\section{Disproportionation of carbonyl fluoride}

Two molecules of carbonyl fluoride can exchange oxygen and fluorine,
\begin{equation}
2\,\mathrm{COF_2} \rightleftharpoons \mathrm{CO_2}+\mathrm{CF_4}.
\label{eq:reaction}
\end{equation}
The problems below find how much $\mathrm{COF_2}$ is converted at equilibrium and what remains in the gas when the composition is frozen at 1500 K behind a plasma source.

The following premises and conventions hold throughout. The gas is an ideal mixture at one temperature $T$ and one total pressure $p$. Reaction \eqref{eq:reaction} is the one reaction admitted, and the diluent is inert. The equilibrium constant $K$, the reaction enthalpy $\Delta H^\circ$, the reaction entropy $\Delta S^\circ$ and $\Delta G^\circ=-RT\ln K$ refer to the equation as written, that is, to two moles of $\mathrm{COF_2}$ consumed. The standard pressure is $p^\circ=1$ bar. The converted fraction $x$ is the amount of $\mathrm{COF_2}$ consumed divided by the amount fed.

\subsection*{Problem 1: Gibbs energy of the diluted mixture}

A feed contains $n_0$ moles of $\mathrm{COF_2}$, $m$ moles of inert diluent and no products. Find the change of the Gibbs energy when a fraction $x$ has been converted at constant $T$ and $p$. Show that neither $p$ nor $m$ appears in it.

\paragraph{Solution.} Each mole of $\mathrm{COF_2}$ consumed gives half a mole of each product. The amounts are therefore
\begin{equation}
n_{\mathrm{COF_2}}=n_0(1-x),\qquad
n_{\mathrm{CO_2}}=n_{\mathrm{CF_4}}=\frac{n_0x}{2},
\label{eq:amounts}
\end{equation}
and their sum with the diluent is
\begin{equation}
n_{\mathrm{tot}}=n_0(1-x)+n_0x+m=n_0+m .
\end{equation}
The total does not depend on $x$. In an ideal mixture the chemical potential of species $i$ is
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{n_i\,p}{n_{\mathrm{tot}}\,p^\circ},
\label{eq:mu}
\end{equation}
and $G=\sum_i n_i\mu_i$. Split the logarithm into $\ln n_i$ and $\ln[p/(n_{\mathrm{tot}}p^\circ)]$. The second part contributes
\begin{equation}
RT\,n_{\mathrm{tot}}\ln\frac{p}{n_{\mathrm{tot}}\,p^\circ}
\end{equation}
to $G$. This has the same value at every $x$ and cancels in $G(x)-G(0)$. The diluent's own terms, $m\mu^\circ_{\mathrm{dil}}+RT\,m\ln m$, cancel as well.

The standard potentials leave $n_0x\,\Delta G^\circ/2$, because $n_0x/2$ is the number of moles of reaction. The terms in $\ln n_i$ leave
\begin{equation}
n_0(1-x)\ln[n_0(1-x)]+n_0x\ln\frac{n_0x}{2}-n_0\ln n_0
=n_0\left[(1-x)\ln(1-x)+x\ln\frac{x}{2}\right].
\end{equation}
With $\Delta G^\circ=-RT\ln K$ the result is
\begin{equation}
g(x)\equiv\frac{G(x)-G(0)}{n_0RT}
=-\frac{x}{2}\ln K+(1-x)\ln(1-x)+x\ln\frac{x}{2}.
\label{eq:g}
\end{equation}
It contains $K(T)$ and $x$, but neither $p$ nor $m$.

\subsection*{Problem 2: The converted fraction}

Find the minimum of $g(x)$ on $0<x<1$, show that there is one such minimum, and give its depth.

\paragraph{Solution.} Differentiation of \eqref{eq:g} gives
\begin{equation}
g'(x)=\ln\frac{x}{2(1-x)\sqrt K},\qquad
g''(x)=\frac{1}{x(1-x)}>0 .
\label{eq:gprime}
\end{equation}
The slope rises steadily from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$. It vanishes once, and that point is the minimum. Setting the argument of the logarithm to 1 gives
\begin{equation}
\frac{x_e}{1-x_e}=2\sqrt K\equiv s,
\label{eq:odds}
\end{equation}
and hence
\begin{equation}
\boxed{\,x_e=\frac{2\sqrt K}{1+2\sqrt K}=\frac{s}{1+s}\,}
\label{eq:xe}
\end{equation}
Since $g$ is free of $p$ and $m$, so is $x_e$: at a given temperature neither compression nor inert dilution shifts the equilibrium.

For the depth, insert $x_e/(2\sqrt K)=1-x_e$ into \eqref{eq:g}:
\begin{equation}
g(x_e)=x_e\ln\frac{x_e}{2\sqrt K}+(1-x_e)\ln(1-x_e)
=\ln(1-x_e)=-\ln(1+2\sqrt K).
\end{equation}
This is negative for every $K>0$, so some conversion lowers the Gibbs energy however small $K$ is.

The case $K=1$ shows the origin of the factor 2. Then $x_e=2/3$, and \eqref{eq:amounts} gives $n_0/3$ of each of the three species. The converted material is shared between two products, so equal amounts of all species correspond to a conversion of two thirds.

\subsection*{Problem 3: Carbon dioxide in the feed}

The feed now also contains $\beta n_0$ moles of $\mathrm{CO_2}$. Find $x_e$ and compare the effect of this gas with that of an inert diluent.

\paragraph{Solution.} At equilibrium $2\mu_{\mathrm{COF_2}}=\mu_{\mathrm{CO_2}}+\mu_{\mathrm{CF_4}}$. With \eqref{eq:mu} the factors $p/(n_{\mathrm{tot}}p^\circ)$ cancel, two against two, and
\begin{equation}
K=\frac{n_{\mathrm{CO_2}}n_{\mathrm{CF_4}}}{n_{\mathrm{COF_2}}^2}
=\frac{(\beta+x/2)(x/2)}{(1-x)^2}.
\end{equation}
Multiplication by 4 gives $x(x+2\beta)=s^2(1-x)^2$. Divide by $x^2$ and put $w=1/x$:
\begin{equation}
s^2w^2-2(s^2+\beta)w+s^2-1=0,
\end{equation}
\begin{equation}
w=\frac{s^2+\beta\pm\sqrt{s^2(1+2\beta)+\beta^2}}{s^2}.
\end{equation}
A conversion between 0 and 1 needs $w>1$. The square root exceeds $\beta$, so the lower sign gives $w<1$ and the upper sign gives $w>1$. Thus
\begin{equation}
x_e(\beta)=\frac{s^2}{s^2+\beta+\sqrt{s^2(1+2\beta)+\beta^2}} .
\label{eq:xbeta}
\end{equation}
For $\beta=0$ this returns \eqref{eq:xe}. The denominator grows with $\beta$, so added $\mathrm{CO_2}$ lowers the conversion, whereas an inert gas leaves it unchanged. The total pressure is still absent. Equation \eqref{eq:xe} thus requires a feed without products, while the independence of pressure does not.

\subsection*{Problem 4: Dependence on temperature}

Take $\Delta H^\circ$ and $\Delta S^\circ$ as independent of temperature. Express $x_e$ of a product-free feed as a function of $T$, find its slope, and find the temperature $T_{1/2}$ at which half of the $\mathrm{COF_2}$ is converted. Evaluate $T_{1/2}$ for a model gas with the assumed values $\Delta H^\circ=-50$ kJ/mol and $\Delta S^\circ=-40$ J/(mol K).

\paragraph{Solution.} From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ follows
\begin{equation}
\ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}.
\label{eq:lnK}
\end{equation}
The logarithm of \eqref{eq:odds} is
\begin{equation}
\ln\frac{x_e}{1-x_e}=\ln2-\frac{\Delta H^\circ}{2RT}+\frac{\Delta S^\circ}{2R}.
\end{equation}
The derivative of the left side with respect to $x_e$ is $1/[x_e(1-x_e)]$. Therefore
\begin{equation}
\frac{dx_e}{dT}=x_e(1-x_e)\,\frac{\Delta H^\circ}{2RT^2}.
\label{eq:slope}
\end{equation}
The 2 in the denominator enters because the conversion depends on $\sqrt K$. For an exothermic reaction the slope is negative: a hotter equilibrium gas contains less $\mathrm{CF_4}$.

Half conversion means $s=1$, or $K=1/4$. Then $\Delta G^\circ=RT\ln4$, and
\begin{equation}
T_{1/2}=\frac{\Delta H^\circ}{\Delta S^\circ+R\ln4},
\end{equation}
provided that numerator and denominator have the same sign. For the model gas both are negative, and $T_{1/2}$ is 1760 K. Below this temperature more than half of the $\mathrm{COF_2}$ is converted at equilibrium.

\subsection*{Problem 5: Approach to equilibrium and freezing}

A product-free feed is held at constant $T$ and $p$. Let the reaction proceed in the model by the mass-action rate
\begin{equation}
r=k\left([\mathrm{COF_2}]^2-\frac{[\mathrm{CO_2}][\mathrm{CF_4}]}{K}\right),
\end{equation}
where $r$ counts moles of reaction per volume and time, and $k$ depends on temperature alone. Find $x(t)$ and the time needed to reach a fraction $f$ of $x_e$. Then let $k$ drop to zero at the end of the hold, and state what happens to the composition as the gas cools.

\paragraph{Solution.} At constant $T$, $p$ and total amount, the volume $V$ is constant. Let $c=n_0/V$. The ideal-gas law gives
\begin{equation}
c=\frac{y_0\,p}{RT},\qquad y_0=\frac{n_0}{n_0+m}.
\label{eq:c}
\end{equation}
Each mole of reaction consumes two moles of $\mathrm{COF_2}$, so $c\,dx/dt=2r$. With \eqref{eq:amounts} and $K=s^2/4$,
\begin{equation}
\frac{dx}{dt}=2kc\left[(1-x)^2-\frac{x^2}{s^2}\right].
\label{eq:rate}
\end{equation}
Introduce $z=x/[s(1-x)]$, which is 0 at the start and 1 at equilibrium. Then
\begin{equation}
x=\frac{sz}{1+sz},\qquad 1-x=\frac{1}{1+sz},\qquad
\frac{dx}{dt}=\frac{s}{(1+sz)^2}\frac{dz}{dt},
\end{equation}
and \eqref{eq:rate} becomes
\begin{equation}
\frac{dz}{dt}=\frac{1-z^2}{\theta},\qquad
\theta=\frac{s}{2kc}=\frac{\sqrt K}{kc}.
\end{equation}
The solution with $z(0)=0$ is $z=\tanh(t/\theta)$, so
\begin{equation}
x(t)=\frac{s\tanh(t/\theta)}{1+s\tanh(t/\theta)} .
\label{eq:xt}
\end{equation}
For $t\to\infty$ this tends to $s/(1+s)=x_e$.

To find the time $t_f$, set $x=fx_e=fs/(1+s)$. Then $z=f/[1+s(1-f)]$ and
\begin{equation}
t_f=\theta\,\operatorname{artanh}\frac{f}{1+s(1-f)} .
\label{eq:tf}
\end{equation}
Pressure and dilution enter through $\theta\propto1/c\propto1/(y_0p)$. They set the time of approach, while its end point depends on $K$ alone.

When $k$ drops to zero, $dx/dt=0$ and $x$ keeps its last value. The amounts in \eqref{eq:amounts} and all mole fractions then stay constant during cooling, although $K(T)$ continues to change. The cold gas carries the equilibrium composition of the freezing temperature if the hold was long compared with $\theta$.

\subsection*{Problem 6: Composition frozen at 1500 K behind a plasma source}

Neutral gas behind a plasma source consists of $\mathrm{COF_2}$ and argon. It reaches the equilibrium of reaction \eqref{eq:reaction} at 1500 K and is frozen there. Use the model gas of Problem 4 and one mole of $\mathrm{COF_2}$ as the basis. Compare two feeds:
\begin{itemize}
\item feed A, with 4 mol of argon at 400 Pa;
\item feed B, with 40 mol of argon at 100 kPa.
\end{itemize}
Find the frozen compositions, the ratio of the times of approach, and the effects of a lower freezing temperature, of added $\mathrm{CO_2}$ and of a different reaction enthalpy.

\paragraph{Solution.} Equation \eqref{eq:lnK} gives $K=0.449$ at 1500 K, so $s=2\sqrt K=1.34$. From \eqref{eq:xe},
\begin{equation}
x_e=\frac{s}{1+s}=0.573
\end{equation}
for both feeds. The amounts per mole of $\mathrm{COF_2}$ fed are therefore the same. The mole fractions differ because the totals are $1+m/n_0$ moles:
\begin{center}
\begin{tabular}{lccc}
\hline
Species & Amount (mol) & Mole fraction, A (\%) & Mole fraction, B (\%)\\
\hline
$\mathrm{COF_2}$ & 0.427 & 8.55 & 1.04\\
$\mathrm{CO_2}$ & 0.286 & 5.73 & 0.698\\
$\mathrm{CF_4}$ & 0.286 & 5.73 & 0.698\\
\hline
\end{tabular}
\end{center}
Dilution lowers the mole fraction of $\mathrm{CF_4}$ but not the amount of $\mathrm{CF_4}$ made from each mole of $\mathrm{COF_2}$.

The atom balance gives $x_e$ a second meaning. One mole of $\mathrm{COF_2}$ brings one mole of carbon and two moles of fluorine atoms. The $\mathrm{CF_4}$ holds $x_e/2$ moles of carbon and $4(x_e/2)=2x_e$ moles of fluorine. Hence the share $x_e$ of the fluorine, but $x_e/2$ of the carbon, leaves as $\mathrm{CF_4}$.

\emph{Time of approach.} For $f=0.99$, equation \eqref{eq:tf} gives $t_f=2.23\,\theta$. At equal temperature $k$ and $K$ are equal in both feeds, so
\begin{equation}
\frac{t_{f,\mathrm A}}{t_{f,\mathrm B}}
=\frac{(y_0p)_{\mathrm B}}{(y_0p)_{\mathrm A}}=30.5.
\end{equation}
Feed A needs the longer hold to reach the same converted fraction.

\emph{Freezing temperature.} If the gas instead stays in equilibrium down to 1000 K before it freezes, the model gives $x_e=0.785$. The yield of $\mathrm{CF_4}$ rises from 0.286 to 0.392 mol per mole of $\mathrm{COF_2}$ fed. This is the direction required by \eqref{eq:slope} for $\Delta H^\circ<0$. Early freezing thus leaves more $\mathrm{COF_2}$ and less $\mathrm{CF_4}$ in the exhaust.

\emph{Added carbon dioxide.} With $\beta=1$ at 1500 K, equation \eqref{eq:xbeta} gives $x_e=0.337$. The yield of $\mathrm{CF_4}$ falls to 0.169 mol per mole of $\mathrm{COF_2}$ fed, and correspondingly more $\mathrm{COF_2}$ remains.

Does the loss of conversion caused by added $\mathrm{CO_2}$ depend on the temperature at which the gas freezes? The figure shows $x_e$ against the freezing temperature for a product-free feed and for $\beta=1$, with $\Delta H^\circ=-50$ kJ/mol and $\Delta S^\circ=-40$ J/(mol K) held fixed. Both curves fall as the temperature rises, and the loss, which is the gap between them, is much smaller at the cold end than at 1500 K.

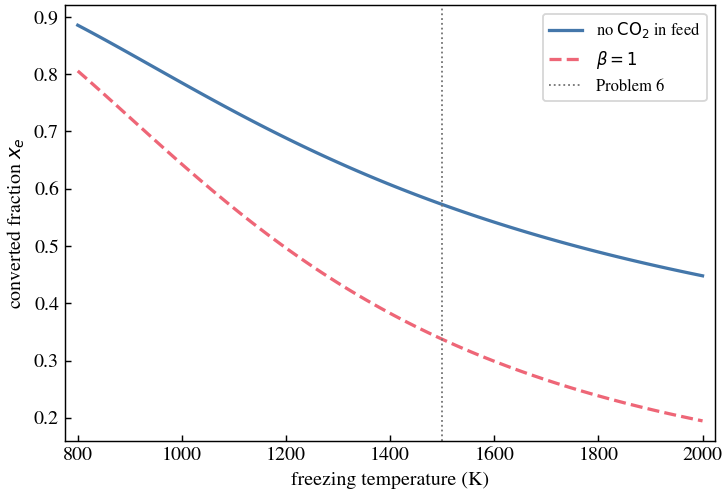

\emph{Reaction enthalpy.} The numbers rest on the assumed $\Delta H^\circ$ and $\Delta S^\circ$. Raising $\Delta H^\circ$ by 10 kJ/mol at fixed $\Delta S^\circ$ changes $x_e$ at 1500 K to 0.473, and lowering it by the same amount changes $x_e$ to 0.667. In each case the conversion remains the same for feeds A and B, since the cancellation of pressure and dilution does not depend on the value of $K$.